# The spectral function of a band electron in a uniform electric field

Dear colleague,

An electron in a constant field has no fixed kinetic energy, so the sharp line $2\pi\delta(E-\varepsilon_{\mathbf k})$ of the free band has to be replaced. The seven problems below derive the replacement, show how to use it, and put in the numbers for your oxide film.

**Conventions.** The electron has charge $-e$ with $e>0$. The field $\boldsymbol{\mathcal E}$ is uniform and constant, the force is $\mathbf F=-e\boldsymbol{\mathcal E}$, and $F=e\mathcal E$ is its magnitude. The band is parabolic, $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$, for all $\mathbf k$. Collisions are left out of the spectral function, and densities of states are per spin. For two times $t_1,t_2$ I write $T=(t_1+t_2)/2$ and $\tau=t_1-t_2$.

From the retarded and advanced Green's functions one forms $i(G^r-G^a)$, which is $1/\hbar$ times the anticommutator of an annihilation operator at $t_1$ with a creation operator at $t_2$. I call this anticommutator $S$. Its transform is the spectral function,

$$A(\mathbf k,E)=\frac1\hbar\int_{-\infty}^{\infty}d\tau\,e^{iE\tau/\hbar}\,S(\mathbf k,\tau).$$

Without a field $S=e^{-i\varepsilon_{\mathbf k}\tau/\hbar}$, and the formula returns $2\pi\delta(E-\varepsilon_{\mathbf k})$.

## Problem 1. The phase collected between two times

Describe the field by the vector potential $\boldsymbol{\mathcal A}=-\boldsymbol{\mathcal E}t$ with zero scalar potential. Find $S$ in terms of the kinetic wave vector $\mathbf k$ which the electron has at the middle time $T$.

**Solution.** The kinetic momentum is $\mathbf p+e\boldsymbol{\mathcal A}=\mathbf p+\mathbf Ft$. The Hamiltonian does not depend on position, so the canonical wave vector $\boldsymbol\kappa$ is conserved, and each operator obeys

$$i\hbar\,\dot c_{\boldsymbol\kappa}=\frac{(\hbar\boldsymbol\kappa+\mathbf Ft)^2}{2m}\,c_{\boldsymbol\kappa}.$$

Its solution is a phase factor times the operator at $t_2$. The equal-time anticommutator is 1, so $S$ is this phase factor alone.

Now set $\hbar\mathbf k=\hbar\boldsymbol\kappa+\mathbf FT$ and count time from the middle, $t=T+s$. The phase needs the integral

$$\int_{-\tau/2}^{\tau/2}\frac{(\hbar\mathbf k+\mathbf Fs)^2}{2m}\,ds=\varepsilon_{\mathbf k}\tau+\frac{F^2\tau^3}{24m}.$$

The term linear in $s$ is odd and drops out. The quadratic term contributes $\int s^2ds=\tau^3/12$, divided by $2m$. Hence

$$S(\mathbf k,\tau)=\exp\!\left[-\frac{i}{\hbar}\left(\varepsilon_{\mathbf k}\tau+\frac{F^2\tau^3}{24m}\right)\right].$$

The middle time $T$ has disappeared: with $\mathbf k$ as label, the function is stationary although the electron accelerates.

## Problem 2. The same answer from a tilted band

You will probably draw the band edge as a slope, which means a scalar potential and no vector potential. Show that this picture gives the same $S(\mathbf k,\tau)$, provided that the Green's function is first made gauge invariant.

**Solution.** A gauge change takes $\boldsymbol{\mathcal A}\to\boldsymbol{\mathcal A}+\nabla\chi$, $\phi\to\phi-\partial_t\chi$ and $\psi\to\psi\,e^{-ie\chi/\hbar}$. The anticommutator of $\psi(1)$ with $\psi^\dagger(2)$ then gains the factor $e^{-ie(\chi_1-\chi_2)/\hbar}$. This is cancelled if we multiply by

$$U=\exp\!\left[\frac{ie}{\hbar}\int_2^1(\boldsymbol{\mathcal A}\cdot d\mathbf r-\phi\,dt)\right],$$

taken along the straight line in space and time from point 2 to point 1. Call the separation $\mathbf r$ and the midpoint $\mathbf R$. The wave vector $\mathbf k$ is defined by the transform $\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}$ of the product.

*Vector potential.* Here $U=e^{i\mathbf F\cdot\mathbf r\,T/\hbar}$. It shifts the wave vector so that $\hbar\mathbf k=\hbar\boldsymbol\kappa+\mathbf FT$, which is the choice made in Problem 1.

*Scalar potential.* Now $\phi=-\boldsymbol{\mathcal E}\cdot\mathbf r$, and the band edge lies at $-\mathbf F\cdot\mathbf r$. The factor becomes $U=e^{-i\mathbf F\cdot\mathbf R\,\tau/\hbar}$. Motion across the field is free, so consider the coordinate $x$ along $\mathbf F$, with start $x'$, $r=x-x'$ and $X=(x+x')/2$. For $\tau>0$ the anticommutator is the propagator

$$K=\sqrt{\frac{m}{2\pi i\hbar\tau}}\;e^{i\Phi/\hbar},\qquad \Phi=\frac{mr^2}{2\tau}+FX\tau-\frac{F^2\tau^3}{24m}.$$

To check it, differentiate the phase:

$$\partial_\tau\Phi=-\frac{mr^2}{2\tau^2}+FX-\frac{F^2\tau^2}{8m},\qquad \frac{(\partial_x\Phi)^2}{2m}=\frac{mr^2}{2\tau^2}+\frac{Fr}{2}+\frac{F^2\tau^2}{8m}.$$

The sum is $F(X+r/2)=Fx$, as the Schrödinger equation with potential energy $-Fx$ requires. The prefactor $\tau^{-1/2}$ satisfies the remaining amplitude equation, and $K\to\delta(x-x')$ as $\tau\to0$.

Multiplication by $U$ removes $FX\tau$. The Gaussian integral over $r$ turns the first term of $\Phi$ into $e^{-i\hbar k^2\tau/2m}$, and the cubic term remains. This is the result of Problem 1. Negative $\tau$ follows from $S(\mathbf k,-\tau)=S^*(\mathbf k,\tau)$.

The removal of $FX\tau$ also fixes the meaning of $E$: it is the energy counted from the band edge at the midpoint.

## Problem 3. From time to energy

Carry out the transform and find the energy scale of the line.

**Solution.** Let $\Delta=E-\varepsilon_{\mathbf k}$. Then

$$A=\frac1\hbar\int_{-\infty}^{\infty}d\tau\,\exp\!\left[\frac{i\Delta\tau}{\hbar}-\frac{iF^2\tau^3}{24m\hbar}\right].$$

Compare this with the integral form of the Airy function,

$$\mathrm{Ai}(x)=\frac1{2\pi}\int_{-\infty}^{\infty}dt\,e^{i(t^3/3+xt)}.$$

Substitute $\tau=-\hbar t/\Theta$. The cubic term becomes $+i\hbar^2F^2t^3/(24m\Theta^3)$. It equals $it^3/3$ if

$$\boxed{\;\Theta=\left(\frac{\hbar^2e^2\mathcal E^2}{8m}\right)^{1/3}\;}$$

The linear term becomes $-i\Delta t/\Theta$, so $x=-\Delta/\Theta$, and

$$\boxed{\;A(\mathbf k,E)=\frac{2\pi}{\Theta}\,\mathrm{Ai}\!\left(-\frac{E-\varepsilon_{\mathbf k}}{\Theta}\right)\;}$$

For numerical work there is a form without a slowly converging tail. The two halves of the $\tau$ integral are complex conjugates. On the positive half, turn the path to $\tau=u\,e^{-i\pi/6}$. Along this path, and on the arc that joins it to the real axis, the cubic exponential does not grow, and on the new path it is a real decay:

$$A=\frac2\hbar\int_0^\infty du\;\exp\!\left[\frac{\Delta u}{2\hbar}-\frac{F^2u^3}{24m\hbar}\right]\cos\!\left(\frac{\sqrt3\,\Delta u}{2\hbar}-\frac{\pi}{6}\right).$$

The sign of the Airy argument matters when you sketch the line. For $E<\varepsilon_{\mathbf k}$ the argument is positive and $A$ decays. For $E>\varepsilon_{\mathbf k}$ it is negative and $A$ oscillates.

## Problem 4. Normalised, but not positive

Show that $\int A\,dE/2\pi=1$, find the first three moments of the line, and prove that $A$ must be negative somewhere.

**Solution.** Use $x=-(E-\varepsilon_{\mathbf k})/\Theta$. Because of the oscillating tail at high energy, I weight the integral with $e^{px}$, $p>0$, and let $p\to0$ at the end:

$$I(p)=\int_{-\infty}^{\infty}\mathrm{Ai}(x)\,e^{px}\,dx.$$

The Airy equation $\mathrm{Ai}''=x\,\mathrm{Ai}$ and two integrations by parts give

$$I'(p)=\int\mathrm{Ai}''(x)\,e^{px}dx=p^2I(p),\qquad\text{so}\qquad I(p)=I(0)\,e^{p^3/3}.$$

The constant is $I(0)=S(\mathbf k,0)=1$, by the inverse of the transform in Problem 3. This is the normalisation.

The derivatives of $e^{p^3/3}$ at $p=0$ are the moments of $x$. The first and second are zero and the third is 2. In terms of energy,

$$\langle E-\varepsilon_{\mathbf k}\rangle=0,\qquad \langle(E-\varepsilon_{\mathbf k})^2\rangle=0,\qquad \langle(E-\varepsilon_{\mathbf k})^3\rangle=-2\Theta^3=-\frac{\hbar^2F^2}{4m}.$$

The field leaves the mean energy in place, and the first moment to change is the third.

The second moment supplies the proof. Suppose that $A\ge0$ everywhere. Then the weighted integral of $x^2\mathrm{Ai}(x)$ is at least as large as the part from any finite interval. As $p\to0$ the whole integral goes to zero, so $\mathrm{Ai}$ would have to vanish on every interval away from $x=0$. It does not, so $A$ takes negative values.

Therefore $A(\mathbf k,E)/2\pi$ is not a probability density for finding energy $E$ at given $\mathbf k$. The label $\mathbf k$ belongs to a midpoint in space and time, while $E$ needs an interval of times during which the electron changes its momentum.

## Problem 5. What a point probe sees

Sum $A$ over all wave vectors and show that the local density of states is nowhere negative.

**Solution.** Begin with one dimension along the force. The integral over $k$ sets the separation $r$ to zero. What remains is the propagator from a point back to itself, so the sum of $A$ has to equal the density built from the energy eigenfunctions. These solve

$$-\frac{\hbar^2}{2m}\psi''-Fx\,\psi=W\psi,\qquad \psi_W(x)=C\,\mathrm{Ai}\!\left(-\frac{W+Fx}{\Lambda}\right),$$

where

$$\Lambda=\left(\frac{\hbar^2F^2}{2m}\right)^{1/3}=2^{2/3}\,\Theta.$$

The Fourier transform of $\mathrm{Ai}$ has modulus 1, hence $\int\mathrm{Ai}(x-a)\,\mathrm{Ai}(x-b)\,dx=\delta(a-b)$. Normalisation to $\delta(W-W')$ then requires $C^2=F/\Lambda^2$. With $E=W+FX$, the energy above the local edge,

$$D_1(E)=\int\frac{dk}{2\pi}\,\frac{A(k,E)}{2\pi}=\frac{F}{\Lambda^2}\,\mathrm{Ai}^2\!\left(-\frac{E}{\Lambda}\right)\ge0.$$

The negative parts of $A$ cancel in the sum and a perfect square is left.

In three dimensions, add the two directions across the field. They carry the constant density $m/2\pi\hbar^2$ per unit of transverse energy $\varepsilon_\perp\ge0$, and $D_1$ is taken at $E-\varepsilon_\perp$. With $z=-E/\Lambda$ the sum contains

$$\int_z^\infty\mathrm{Ai}^2(u)\,du=\mathrm{Ai}'^2(z)-z\,\mathrm{Ai}^2(z),$$

which you can confirm by differentiation. Therefore

$$D(E)=\frac{mF}{2\pi\hbar^2\Lambda}\left[\mathrm{Ai}'^2(z)-z\,\mathrm{Ai}^2(z)\right],\qquad z=-\frac E\Lambda.$$

As an integral of a square over a range of finite length or more, $D$ is positive at every energy, including energies below the local edge, where the parabolic band without a field has no states.

## Problem 6. What replaces energy conservation in a transition

A golden-rule rate contains an energy delta function. Find its replacement when (a) an electron leaves a point-like level of fixed energy for the empty band, and (b) a band electron absorbs a phonon and remains in the band.

**Solution.** (a) Let the level have energy $E_0$ relative to the local band edge. Light of photon energy $\Omega$ couples it to the band at one point with strength $g$. In second order in $g$ the emission rate is

$$\Gamma=\frac{g^2}{\hbar}\int\frac{d^3k}{(2\pi)^3}\,A(\mathbf k,E_0+\Omega)=\frac{2\pi}{\hbar}\,g^2\,D(E_0+\Omega).$$

Each $2\pi\delta(E_0+\Omega-\varepsilon_{\mathbf k})$ has become an Airy function. A single term may be negative, but the rate is the sum, which Problem 5 shows to be positive.

(b) Now both states accelerate. Let the phonon bring energy $\Omega$ and wave vector $\mathbf q$. In second order the rate contains the product

$$S(\mathbf k+\mathbf q,\tau)\,S^*(\mathbf k,\tau)\,e^{i\Omega\tau/\hbar}=e^{-i(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\Omega)\tau/\hbar}.$$

The cubic phases are equal and cancel. With wave vectors taken at the middle of the collision, integration over $\tau$ returns the sharp $2\pi\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\Omega)$.

A kinetic equation, however, may use the wave vector $\mathbf k_1$ at the later time $t_1$. Then $\mathbf k=\mathbf k_1-\mathbf F\tau/2\hbar$, which depends on $\tau$, and the product becomes

$$\exp\!\left[-\frac{i}{\hbar}\left(\varepsilon_{\mathbf k_1+\mathbf q}-\varepsilon_{\mathbf k_1}-\Omega\right)\tau+\frac{i\,\mathbf q\cdot\mathbf F\,\tau^2}{2m}\right].$$

The phase is quadratic, so for $\mathbf q\cdot\mathbf F\neq0$ the integral over $\tau>0$ is of Fresnel type. This is the intracollisional field effect: the force acts while the collision is in progress.

The working rule is to insert the Airy line for each spectral function, and to keep both lines when both partners are band electrons. An Airy line for one of them and a sharp line for the other would leave a cubic phase that does not belong there.

## Problem 7. An oxide conduction band at 5 MV/cm

Model the conduction band of your SiO$_2$ film as one parabola with an assumed mass of 0.5 free-electron masses, in a uniform field of 5 MV/cm. Find the scale and shape of the spectral function. Then compare the emission rate of a point-like level at the local band edge with the rate when the photon energy falls short of that edge by 0.3 eV.

**Solution.** The force is $F=$ 0.500 eV/nm. The boxed formula of Problem 3 gives

$$\Theta=\left(\frac{\hbar^2F^2}{8m}\right)^{1/3},$$

which is 168 meV. For comparison, $k_BT$ at 300 K is 25.9 meV, so $\Theta$ is 6.5 times the thermal energy. The associated time $\hbar/\Theta$ is 3.91 fs.

The shape follows from the zeros and extrema of the Airy function on the negative axis:

| Feature of $A(\mathbf k,E)$ | $E-\varepsilon_{\mathbf k}$ (meV) | $A$ (1/eV) |
|---|---|---|
| first maximum | 171 | 20.0 |
| first zero | 393 | 0 |
| first minimum | 546 | −15.6 |
| second zero | 688 | 0 |

The maximum does not lie at $\varepsilon_{\mathbf k}$ but above it by about one $\Theta$. Between the two zeros the spectral function is negative, as Problem 4 demands.

What does the field make of the sharp line at $E=\varepsilon_{\mathbf k}$? The plot shows $A(\mathbf k,E)$ against $E-\varepsilon_{\mathbf k}$ for a field of 5 MV/cm and a mass of 0.5 free-electron masses, with the position of the field-free line marked. The line becomes a broad peak above $\varepsilon_{\mathbf k}$, with a decaying tail on the low-energy side and a negative dip on the high-energy side.

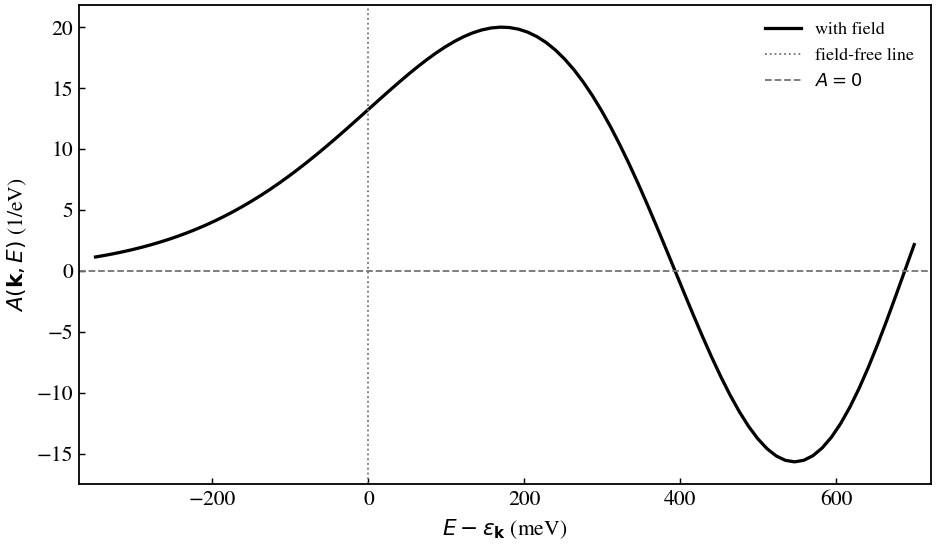

For the emission we need $D$ from Problem 5, with $\Lambda=2^{2/3}\Theta$ equal to 267 meV. At the local edge $z=0$, and

$$D(0)=\frac{mF}{2\pi\hbar^2\Lambda}\,\mathrm{Ai}'^2(0),$$

which is 0.131 states per eV and nm$^3$ for each spin. At 0.3 eV below the edge $z$ is 1.12, and the density is 0.00991 in the same unit. By Problem 6(a) the rate is proportional to $D$ at fixed coupling, so the photon that falls short still produces 7.6 percent of the rate at the edge. Without the field the same model gives zero at both energies.

These numbers belong to the model with its assumed mass. To adapt them, use $\Theta\propto\mathcal E^{2/3}m^{-1/3}$: a field eight times smaller reduces $\Theta$ to one quarter, and a mass eight times larger reduces it to one half.